# Gnomonic projection: face poles form an affine net

The gnomonic projection represents a crystal face by the point at which its normal, drawn from a fixed origin, meets a fixed plane. When that plane is perpendicular to the cell edge $\mathbf c$, the point belonging to the face $(hkl)$ is an affine function of the ratios $h/l$ and $k/l$, that is, a linear function plus a constant vector. The linear part generates a net of parallelograms, and the constant vector is the offset of the $(001)$ pole from the centre of the projection.

## 1. Premises and conventions

**Lattice.** The cell edges $\mathbf a,\mathbf b,\mathbf c$ form a right-handed basis with volume $V=\mathbf a\cdot(\mathbf b\times\mathbf c)>0$. The angle $\alpha$ lies between $\mathbf b$ and $\mathbf c$, $\beta$ between $\mathbf c$ and $\mathbf a$, and $\gamma$ between $\mathbf a$ and $\mathbf b$. An italic letter denotes the length of the corresponding bold vector. No symmetry is assumed before Section 6.

**Reciprocal basis.** We define it without a factor $2\pi$:

$$\mathbf a^*=\frac{\mathbf b\times\mathbf c}{V},\qquad \mathbf b^*=\frac{\mathbf c\times\mathbf a}{V},\qquad \mathbf c^*=\frac{\mathbf a\times\mathbf b}{V}. \tag{1}$$

A cross product is perpendicular to both its factors, and a triple product is unchanged by cyclic permutation. Hence

$$\mathbf a^*\cdot\mathbf a=\mathbf b^*\cdot\mathbf b=\mathbf c^*\cdot\mathbf c=1, \tag{2}$$

while the six mixed products, such as $\mathbf a^*\cdot\mathbf c$, vanish. Any vector $\mathbf x$ can therefore be expanded as

$$\mathbf x=(\mathbf x\cdot\mathbf a)\,\mathbf a^*+(\mathbf x\cdot\mathbf b)\,\mathbf b^*+(\mathbf x\cdot\mathbf c)\,\mathbf c^*, \tag{3}$$

because both sides have the same scalar products with the three independent vectors $\mathbf a,\mathbf b,\mathbf c$.

**Faces.** The origin $O$ lies inside a convex crystal with flat faces. In the coordinates defined by $\mathbf x=x_1\mathbf a+x_2\mathbf b+x_3\mathbf c$, the face $(hkl)$ lies in a plane $hx_1+kx_2+lx_3=D$, where $D>0$ and $h,k,l$ are integers without a common factor. A bar over an index denotes a minus sign. By (2), the equation of the plane is $\mathbf g\cdot\mathbf x=D$, with

$$\mathbf g=h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^*. \tag{4}$$

Any two points of the face differ by a vector whose scalar product with $\mathbf g$ is zero, so $\mathbf g$ is normal to the face. Since $D>0$, it points outwards.

**Projection.** Let $\mathbf n=\mathbf c/c$. The projection plane $\Pi$ is the set of points with $\mathbf n\cdot\mathbf x=R$, where $R>0$. Its *centre* is the point $R\,\mathbf n$, the foot of the perpendicular from $O$. The *pole* of a face is the point at which the ray from $O$ along $\mathbf g$ meets $\Pi$.

## 2. Position of a pole

The points of the ray are $s\,\mathbf g$ with $s>0$, and such a point lies in $\Pi$ when $s\,\mathbf g\cdot\mathbf n=R$. Both $\mathbf a^*$ and $\mathbf b^*$ are perpendicular to $\mathbf c$, so (2) and (4) give

$$\mathbf g\cdot\mathbf n=\frac{\mathbf g\cdot\mathbf c}{c}=\frac{l}{c}. \tag{5}$$

For $l>0$ the intersection is at $s=Rc/l$, and the position of the pole relative to $O$ is

$$\mathbf P=\frac{Rc}{l}\,\mathbf g=Rc\left(\frac hl\,\mathbf a^*+\frac kl\,\mathbf b^*+\mathbf c^*\right). \tag{6}$$

For $l=0$ the ray is parallel to $\Pi$ and the face has no pole in the plane. For $l<0$ the ray points away from $\Pi$, and by convention we give the face the pole of the opposite face $(\bar h\bar k\bar l)$. Equation (6) covers this convention, since it is unchanged when all three indices change sign. From here on, poles are labelled with $l>0$.

Let $\mathbf r=\mathbf P-R\,\mathbf n$ be the position of the pole measured from the centre, and let $\theta$ be the angle between $\mathbf g$ and $\mathbf c$. The origin, the centre and the pole form a triangle with a right angle at the centre. The side adjacent to $\theta$ has length $R$ and the opposite side has length $r$. Together with (5), this gives

$$r=R\tan\theta,\qquad \cos\theta=\frac{l}{c\,g}. \tag{7}$$

## 3. The affine net

Subtracting $R\,\mathbf n$ from (6) and collecting the terms that contain no index yields

$$\boxed{\;\mathbf r=\mathbf r_0+\xi\,\mathbf p+\eta\,\mathbf q,\qquad \xi=\frac hl,\quad \eta=\frac kl\;} \tag{8}$$

with

$$\mathbf p=Rc\,\mathbf a^*,\qquad \mathbf q=Rc\,\mathbf b^*,\qquad \mathbf r_0=R\,(c\,\mathbf c^*-\mathbf n). \tag{9}$$

All three vectors are parallel to $\Pi$. For $\mathbf p$ and $\mathbf q$ this follows from $\mathbf a^*\cdot\mathbf c=\mathbf b^*\cdot\mathbf c=0$, and for the third from $\mathbf r_0\cdot\mathbf n=R(\mathbf c^*\cdot\mathbf c-1)=0$. Setting $h=k=0$ identifies $\mathbf r_0$ as the position of the $(001)$ pole.

The lengths of the two steps follow from (1):

$$p=Rc\,a^*=\frac{R\,bc^2\sin\alpha}{V},\qquad q=Rc\,b^*=\frac{R\,ac^2\sin\beta}{V}. \tag{10}$$

The steps are the same positive multiple of $\mathbf a^*$ and $\mathbf b^*$, so the angle between them is the reciprocal-cell angle $\gamma^*$. Lagrange's identity gives

$$(\mathbf b\times\mathbf c)\cdot(\mathbf c\times\mathbf a)=(\mathbf b\cdot\mathbf c)(\mathbf c\cdot\mathbf a)-(\mathbf a\cdot\mathbf b)\,c^2,$$

and division by the product of the lengths, $abc^2\sin\alpha\sin\beta$, leaves

$$\cos\gamma^*=\frac{\cos\alpha\cos\beta-\cos\gamma}{\sin\alpha\sin\beta}. \tag{11}$$

Expanding the vector triple product gives $(\mathbf b\times\mathbf c)\times(\mathbf c\times\mathbf a)=V\,\mathbf c$. It follows that

$$\mathbf p\times\mathbf q=\frac{R^2c^3}{V}\,\mathbf n. \tag{12}$$

This area is not zero, so $\mathbf p$ and $\mathbf q$ are independent and $(\xi,\eta)$ are oblique coordinates on $\Pi$, with their origin at the $(001)$ pole. Three consequences follow.

- **Poles with $l=1$** have the integer coordinates $(h,k)$. They form a net with steps $Rc\,a^*$ and $Rc\,b^*$ at the angle $\gamma^*$. By (6), this net is the layer $l=1$ of the vectors (4), scaled about $O$ by the factor $Rc$.
- **Poles with $l>1$** lie on the finer net obtained by dividing each step into $l$ equal parts.
- **The size of the cell drops out.** Multiplying all three edges by one positive factor divides the reciprocal vectors by that factor and leaves (9) unchanged.

## 4. Zones are straight lines

The zone $[uvw]$ is the set of faces parallel to the lattice direction $\mathbf t=u\,\mathbf a+v\,\mathbf b+w\,\mathbf c$. A face is parallel to $\mathbf t$ when its normal is perpendicular to $\mathbf t$. By (2) and (4), that condition is the zone law

$$\mathbf g\cdot\mathbf t=hu+kv+lw=0. \tag{13}$$

For the zone $[001]$ it reduces to $l=0$, so the faces of this zone have no poles in $\Pi$. For any other zone, $u$ and $v$ are not both zero, and dividing (13) by $l$ gives

$$u\,\xi+v\,\eta+w=0. \tag{14}$$

This is a straight line in the coordinates $(\xi,\eta)$. The map (8) is affine and invertible, so it carries this line into a straight line of $\Pi$.

Conversely, the line through two distinct poles is a zone line. The integers

$$u=k_1l_2-l_1k_2,\qquad v=l_1h_2-h_1l_2,\qquad w=h_1k_2-k_1h_2$$

satisfy (13) for both $(h_1k_1l_1)$ and $(h_2k_2l_2)$, and they do not all vanish because the two index triples are not proportional. In particular, the net row $\eta=k$ is the zone $[0\,1\,\bar k]$, and the net row $\xi=h$ is the zone $[1\,0\,\bar h]$.

A face $(hk0)$ of the zone obeys $hu+kv=0$. Adding $(h,k)$ to a solution $(\xi,\eta)$ of (14) then gives another solution. Such a face therefore fixes the direction of the zone line, which is $h\,\mathbf p+k\,\mathbf q$.

To locate the line relative to the centre, let $\psi$ be the angle between $\mathbf t$ and $\mathbf c$. Write $\mathbf t=t\cos\psi\,\mathbf n+\mathbf t_\perp$, where $\mathbf t_\perp$ is parallel to $\Pi$ and has length $t\sin\psi$. Each pole of the zone satisfies $(R\,\mathbf n+\mathbf r)\cdot\mathbf t=0$, so

$$\mathbf r\cdot\mathbf t_\perp=-Rt\cos\psi.$$

The zone line is thus perpendicular to $\mathbf t_\perp$, and division by the length of $\mathbf t_\perp$ gives its distance from the centre:

$$d=R\,\lvert\cot\psi\rvert. \tag{15}$$

## 5. Offset of the (001) pole

The normal of $(001)$ is $\mathbf c^*$. Let $\theta_0$ be the angle between $\mathbf c$ and $\mathbf c^*$. Equation (7) with $l=1$ and $g=c^*$ gives $\cos\theta_0=1/(c\,c^*)$, and hence

$$\boxed{\;r_0=R\tan\theta_0=R\sqrt{(c\,c^*)^2-1}\;} \tag{16}$$

The direction of the offset follows from the expansion (3), applied to $\mathbf c$ itself:

$$\mathbf c=ac\cos\beta\;\mathbf a^*+bc\cos\alpha\;\mathbf b^*+c^2\,\mathbf c^*.$$

Multiplying by $R/c$ gives $R\,\mathbf n$. When this is inserted in the last member of (9), the terms in $\mathbf c^*$ cancel:

$$\mathbf r_0=-\frac ac\cos\beta\;\mathbf p-\frac bc\cos\alpha\;\mathbf q. \tag{17}$$

Since $\mathbf p$ and $\mathbf q$ are independent, the $(001)$ pole lies at the centre when $\alpha=\beta=90^\circ$ and off centre otherwise.

The offset depends on the choice of cell. Replacing $\mathbf a$ by $\mathbf a+N\mathbf c$, with $N$ an integer, describes the same lattice. By (1), this leaves $V$, $\mathbf a^*$ and $\mathbf b^*$ unchanged and turns $\mathbf c^*$ into $\mathbf c^*-N\mathbf a^*$. The net stays in place, and the label $(001)$ passes to the net point $\mathbf r_0-N\mathbf p$.

## 6. The monoclinic cell

Take $\mathbf b$ as the unique axis, so that $\alpha=\gamma=90^\circ$, and choose the cell with $90^\circ\le\beta<180^\circ$. Use right-handed Cartesian axes with $z$ along $\mathbf c$ and $y$ along $\mathbf b$:

$$\mathbf a=a\,(\sin\beta,\,0,\,\cos\beta),\qquad \mathbf b=b\,(0,1,0),\qquad \mathbf c=c\,(0,0,1).$$

Then $V=abc\sin\beta$, and (1) gives

$$\mathbf a^*=\frac{(1,0,0)}{a\sin\beta},\qquad \mathbf b^*=\frac{(0,1,0)}{b},\qquad \mathbf c^*=\frac{(-\cot\beta,\,0,\,1)}{c}. \tag{18}$$

The first two vectors are perpendicular, so $\gamma^*=90^\circ$ and the net is rectangular. Its steps, along $x$ and $y$ respectively, are

$$p=\frac{Rc}{a\sin\beta},\qquad q=\frac{Rc}{b}. \tag{19}$$

Inserting $\mathbf c^*$ in (9) gives $\mathbf r_0=(-R\cot\beta,\,0,\,0)$. Because $-\cot\beta=\tan(\beta-90^\circ)$, which is not negative in the chosen range of $\beta$, the offset points along $+\mathbf a^*$ and has the length

$$\boxed{\;r_0=R\tan(\beta-90^\circ)\;} \tag{20}$$

Comparison with (16) shows that $\theta_0=\beta-90^\circ$. The offset is independent of the three edge lengths. With $\beta$ in radians, it grows at the rate $dr_0/d\beta=R/\sin^2\beta$.

By (8), the Cartesian coordinates of a pole measured from the centre are

$$X=r_0+\frac hl\,p,\qquad Y=\frac kl\,q. \tag{21}$$

The length of $\mathbf g$, which (7) requires for the polar angle, follows from squaring (4) with the components (18):

$$g^2=\frac{1}{\sin^2\beta}\left(\frac{h^2}{a^2}+\frac{l^2}{c^2}-\frac{2hl\cos\beta}{ac}\right)+\frac{k^2}{b^2}. \tag{22}$$

Equation (20) implies $\sin\beta=R/\sqrt{R^2+r_0^2}$. Equations (19) and (20) can therefore be solved for the shape of the cell in terms of the indexed net:

$$\beta=90^\circ+\arctan\frac{r_0}{R},\qquad \frac ca=\frac{p}{\sqrt{R^2+r_0^2}},\qquad \frac cb=\frac qR. \tag{23}$$

## 7. Numerical illustration

Consider a faceted model crystal of a monoclinic oxide semiconductor. Its assumed cell has $a$ = 12 Å, $b$ = 4 Å, $c$ = 5 Å and $\beta$ = 105°, and all the results below belong to this model. The projection plane is placed at $R$ = 50 mm.

The angle between $\mathbf c$ and $\mathbf c^*$ is $\theta_0$ = 15.0°. By (20), the $(001)$ pole lies **13.40 mm** from the centre along $+\mathbf a^*$. At this cell angle the offset changes with $\beta$ at a rate of 0.935 mm per degree. The steps (19) are $p$ = 21.57 mm and $q$ = 62.50 mm.

In the table, $X$ and $Y$ come from the net (21), and $r=\sqrt{X^2+Y^2}$. The angle $\theta$ is calculated separately from (22) and $\cos\theta=l/(cg)$. Each row satisfies $r=R\tan\theta$.

| Face | $(\xi,\eta)$ | $X$ (mm) | $Y$ (mm) | $r$ (mm) | $\theta$ (degrees) |
|---|---|---|---|---|---|
| $(001)$ | $(0,0)$ | 13.40 | 0 | 13.40 | 15.00 |
| $(101)$ | $(1,0)$ | 34.97 | 0 | 34.97 | 34.97 |
| $(\bar101)$ | $(-1,0)$ | -8.17 | 0 | 8.17 | 9.28 |
| $(011)$ | $(0,1)$ | 13.40 | 62.50 | 63.92 | 51.97 |
| $(111)$ | $(1,1)$ | 34.97 | 62.50 | 71.62 | 55.08 |
| $(112)$ | $(1/2,1/2)$ | 24.18 | 31.25 | 39.51 | 38.32 |

The poles $(001)$, $(101)$, $(111)$ and $(011)$ are the corners of one rectangular mesh, and $(112)$ is its midpoint. The faces $(101)$, $(112)$ and $(011)$ satisfy $h+k-l=0$, so their poles lie on the line of the zone $[11\bar1]$, a diagonal of that mesh. The zone axis $\mathbf a+\mathbf b-\mathbf c$ makes an angle $\psi$ = 123.5° with $\mathbf c$, and (15) places the line 33.05 mm from the centre.

By (17), the offset is the fraction $r_0/p=-(a/c)\cos\beta$ = 0.621 of one step. The centre of the projection therefore lies on the net row $\eta=0$ between the poles $(\bar101)$ and $(001)$, at 8.17 mm from the first and 13.40 mm from the second.

The coordinate $X$ of the poles $(\bar101)$, $(001)$ and $(101)$ is plotted against $\beta$, with the edge lengths of the model and $R$ = 50 mm held fixed. The middle curve is the offset (20), and the outer curves lie on either side of it at the distance $p$, which grows as $1/\sin\beta$. The pole $(\bar101)$ passes through the centre when the offset reaches one full step, at $\cos\beta=-c/a$, or $\beta$ = 114.6°.

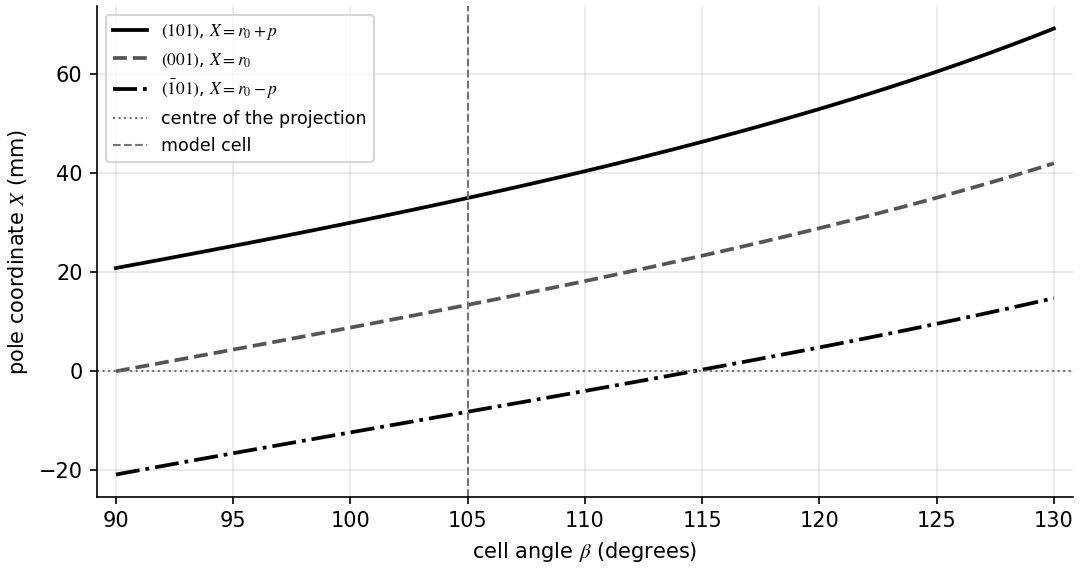

